## Dipole matrix elements and oscillator strengths between Airy states

### Premises and conventions

An electron of charge $-q$ ($q>0$) moves in a semiconductor along the normal $x$ to its interface with a gate oxide. Four premises define the model:

1. The oxide occupies $x<0$ and is an infinite barrier, so $\psi(0)=0$.
2. The electric field in $x>0$ is uniform, has strength $\mathcal E>0$ and points along $+x$. The potential energy is therefore $V(x)=q\mathcal E x$.
3. The effective mass $m$ along $x$ is constant, and the motion along $x$ separates from the motion parallel to the interface.
4. Interactions between electrons are left out.

The bound states are numbered $n=1,2,\dots$ in order of increasing energy. They are real and normalized, and their signs are fixed by $\psi_n'(0)>0$. This choice fixes the sign of every matrix element below.

### Bound states

The Schrödinger equation for $x>0$ is

$$-\frac{\hbar^2}{2m}\psi''+q\mathcal E x\,\psi=E\psi .$$

Define a length and an energy by

$$l=\left(\frac{\hbar^2}{2mq\mathcal E}\right)^{1/3},\qquad \varepsilon=q\mathcal E\,l=\frac{\hbar^2}{2ml^2}.$$

The two forms of $\varepsilon$ agree because $l^3=\hbar^2/(2mq\mathcal E)$. With $\xi=x/l$, $\lambda=E/\varepsilon$ and $\psi(x)=l^{-1/2}u(\xi)$, division by $\varepsilon$ gives

$$u''=(\xi-\lambda)\,u .$$

Its solution that decays as $\xi\to\infty$ is proportional to $\mathrm{Ai}(\xi-\lambda)$. The condition $u(0)=0$ requires $\mathrm{Ai}(-\lambda)=0$. The zeros $a_n$ of $\mathrm{Ai}$ are real and negative, and they are numbered by increasing $|a_n|$. Hence

$$\lambda_n=|a_n|=-a_n,\qquad E_n=\varepsilon|a_n| .$$

The zeros are simple: if $\mathrm{Ai}$ and $\mathrm{Ai}'$ vanished at the same point, the second-order equation would force $\mathrm{Ai}$ to vanish identically.

### An identity for products of two states

Let $u=u_n$ and $v=u_m$ be two of these solutions, and set

$$w=uv,\quad J=u'v-uv',\quad s=\lambda_n+\lambda_m,\quad \Delta=\lambda_n-\lambda_m .$$

The equations for $u$ and $v$ give

$$J'=u''v-uv''=-\Delta\,w,\qquad w''=(2\xi-s)w+2u'v' .$$

The derivative of $u'v'$ is

$$(u'v')'=(\xi-\lambda_n)uv'+(\xi-\lambda_m)u'v=\left(\xi-\frac s2\right)w'+\frac{\Delta}{2}J ,$$

where the last step uses $\lambda_n=(s+\Delta)/2$ and $\lambda_m=(s-\Delta)/2$. Differentiating $w''$ once more yields

$$w'''=(4\xi-2s)w'+2w+\Delta J .$$

Multiply this equation by $G'(\xi)$, where $G$ is a polynomial, and integrate from $0$ to $\infty$. All boundary terms at infinity vanish because $\mathrm{Ai}$ and its derivative decay faster than any power. At the origin $u=v=0$, so

$$w(0)=w'(0)=J(0)=0,\qquad w''(0)=2u'(0)v'(0).$$

Three integrations by parts transform the left side:

$$\int_0^\infty G'w'''\,d\xi=-2u'(0)v'(0)G'(0)-\int_0^\infty G''''w\,d\xi .$$

On the right side,

$$\int_0^\infty G'(4\xi-2s)w'\,d\xi=-\int_0^\infty\left[(4\xi-2s)G''+4G'\right]w\,d\xi ,$$

$$\Delta\int_0^\infty G'J\,d\xi=-\Delta\int_0^\infty GJ'\,d\xi=\Delta^2\int_0^\infty Gw\,d\xi .$$

Collecting the terms gives

$$\int_0^\infty\left[G''''-(4\xi-2s)G''-2G'+\Delta^2G\right]w\,d\xi=-2u'(0)v'(0)\,G'(0).\tag{1}$$

### Normalization and matrix elements

**Normalization.** Take $n=m$, so that $\Delta=0$, and $G=\xi$. Identity (1) reduces to

$$\int_0^\infty u_n^2\,d\xi=[u_n'(0)]^2 .$$

A normalized state with positive initial slope therefore has $u_n'(0)=1$, which means

$$\psi_n(x)=\frac{1}{\sqrt l}\,\frac{\mathrm{Ai}(x/l+a_n)}{\mathrm{Ai}'(a_n)} .$$

**Orthogonality.** Take $n\ne m$ and $G=1$. Identity (1) becomes $\Delta^2\int_0^\infty w\,d\xi=0$, so the two states are orthogonal.

The scaled position $\xi=x/l$ is the horizontal axis of the plot, which shows the normalized states $u_n(\xi)=\mathrm{Ai}(\xi+a_n)/\mathrm{Ai}'(a_n)$ for $n=1,2,3$; in these units the curves hold for any field and mass. All three leave the interface with the same slope, $u_n'(0)=1$. With increasing $n$ the states gain one node each and reach farther from the interface.

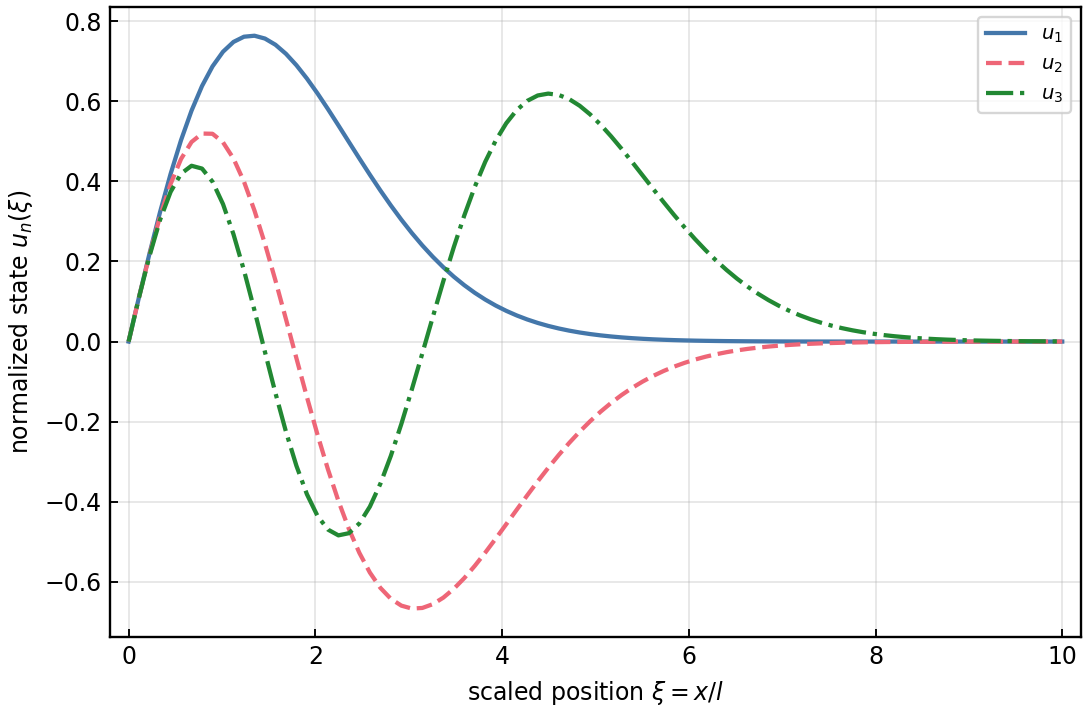

**Dipole element.** Take $n\neq m$ and $G=\xi$. The term $-2G'$ contributes $-2\int_0^\infty w\,d\xi=0$ by orthogonality. What remains is $\Delta^2\langle n|\xi|m\rangle=-2$. Since $x=l\xi$ and $\Delta^2=(a_n-a_m)^2$,

$$\boxed{\langle n|x|m\rangle=-\frac{2l}{(a_n-a_m)^2}\qquad(n\ne m)}\tag{2}$$

**Quadratic element.** Take $n\neq m$ and $G=\xi^2$. Then $G'(0)=0$, and the term $4s\int_0^\infty w\,d\xi$ vanishes by orthogonality. The terms $-8\xi$ and $-4\xi$ combine to give

$$\Delta^2\langle n|\xi^2|m\rangle=12\,\langle n|\xi|m\rangle=-\frac{24}{\Delta^2},$$

and therefore

$$\boxed{\langle n|x^2|m\rangle=-\frac{24\,l^2}{(a_n-a_m)^4}\qquad(n\ne m)}\tag{3}$$

**Mean position.** The same polynomial with $n=m$ has $\Delta=0$ and $s=2|a_n|$. Identity (1) then reads $-12\langle n|\xi|n\rangle+8|a_n|=0$, so $\langle n|x|n\rangle=\tfrac23|a_n|\,l$.

### Oscillator strengths

For a transition from the initial state $n$ to the final state $m$, with polarization along $x$, define

$$f_{nm}=\frac{2m}{\hbar^2}(E_m-E_n)\,|\langle n|x|m\rangle|^2 .$$

The $m$ in the prefactor is the effective mass; the index $m$ labels the final state. This one-dimensional definition is positive for absorption and negative for emission. Because $2m/\hbar^2=1/(\varepsilon l^2)$, result (2) gives

$$f_{nm}=\frac{\varepsilon(|a_m|-|a_n|)}{\varepsilon l^2}\,\frac{4l^2}{(|a_m|-|a_n|)^4},$$

$$\boxed{f_{nm}=\frac{4}{(|a_m|-|a_n|)^3}}\tag{4}$$

Both $l$ and $\varepsilon$ have cancelled. The oscillator strength depends neither on the field nor on the mass, whereas the transition energy scales as $\mathcal E^{2/3}m^{-1/3}$ and the dipole element as $(m\mathcal E)^{-1/3}$.

### Sum rule from the zeros

The function $\mathrm{Ai}(z)$ is entire and of order $3/2$. Hadamard's theorem therefore gives, with a constant $b$,

$$\mathrm{Ai}(z)=\mathrm{Ai}(0)\,e^{bz}\prod_{k=1}^{\infty}\left(1-\frac{z}{a_k}\right)e^{z/a_k}.$$

Three derivatives of the logarithm remove the exponential factors:

$$\frac{d^3}{dz^3}\ln \mathrm{Ai}(z)=\sum_{k=1}^{\infty}\frac{2}{(z-a_k)^3}.$$

Now set $z=a_n+t$. From $\mathrm{Ai}''=z\,\mathrm{Ai}$ it follows that, at $z=a_n$,

$$\mathrm{Ai}''=0,\qquad \mathrm{Ai}'''=a_n\mathrm{Ai}',\qquad \mathrm{Ai}''''=2\,\mathrm{Ai}' .$$

The Taylor series is thus

$$\frac{\mathrm{Ai}(a_n+t)}{t\,\mathrm{Ai}'(a_n)}=1+\frac{a_nt^2}{6}+\frac{t^3}{12}+O(t^4).$$

Division by $t$ removes the term $k=n$ from the sum. The third derivative of the logarithm of the right side at $t=0$ is $6/12=1/2$, so

$$\sum_{k\neq n}\frac{2}{(a_n-a_k)^3}=\frac12 .$$

Since $|a_k|-|a_n|=a_n-a_k$, multiplication by 2 gives

$$\sum_{k\ne n}f_{nk}=1 .\tag{5}$$

### Link to absorption

Add a weak oscillating field along $x$, with perturbation $q\mathcal E_1x\cos\omega t$. To first order in the transition amplitude and in the long-time limit, Fermi's golden rule gives the upward rate

$$W_{n\to m}=\frac{\pi q^2\mathcal E_1^2}{2\hbar}\,|\langle n|x|m\rangle|^2\,\delta(E_m-E_n-\hbar\omega).$$

The absorbed power is $\hbar\omega W_{n\to m}$. Its integral over $\omega$ at fixed $\mathcal E_1$ is

$$\int\hbar\omega\,W_{n\to m}\,d\omega=\frac{\pi q^2\mathcal E_1^2}{2\hbar^2}(E_m-E_n)|\langle n|x|m\rangle|^2=\frac{\pi q^2\mathcal E_1^2}{4m}\,f_{nm}.$$

From the ground state all transitions are upward. By (5), $f_{1m}$ is therefore the fraction of the frequency-integrated absorption that belongs to the transition $1\to m$.

### Numerical illustration: a triangular well under a gate oxide

Consider a model semiconductor–oxide interface with an assumed effective mass of 0.5 electron masses along the normal and a given field of 0.01 V/nm. The scales are $l=$ 1.97 nm and $\varepsilon=$ 19.7 meV. The first three zeros have magnitudes

$$|a_1|=2.33811,\qquad |a_2|=4.08795,\qquad |a_3|=5.52056.$$

Equations (2)–(4) then give:

| Transition | $E_m-E_n$ (meV) | $\langle n\vert x\vert m\rangle$ (nm) | $\langle n\vert x^2\vert m\rangle$ (nm²) | $f_{nm}$ |
|---|---|---|---|---|
| $1\to2$ | 34.4 | −1.29 | −9.91 | 0.747 |
| $1\to3$ | 62.6 | −0.389 | −0.906 | 0.124 |
| $2\to3$ | 28.2 | −1.92 | −22.1 | 1.36 |

The energies and lengths belong to this model's assumed mass and given field; the oscillator strengths hold for any mass and field within the premises. The transition $1\to2$ carries 74.7 % of the frequency-integrated absorption from the ground state, and $1\to3$ carries 12.4 %. The value of $f_{23}$ exceeds 1, which is compatible with (5) because the downward transition from level 2 contributes $f_{21}=-f_{12}=$ −0.747.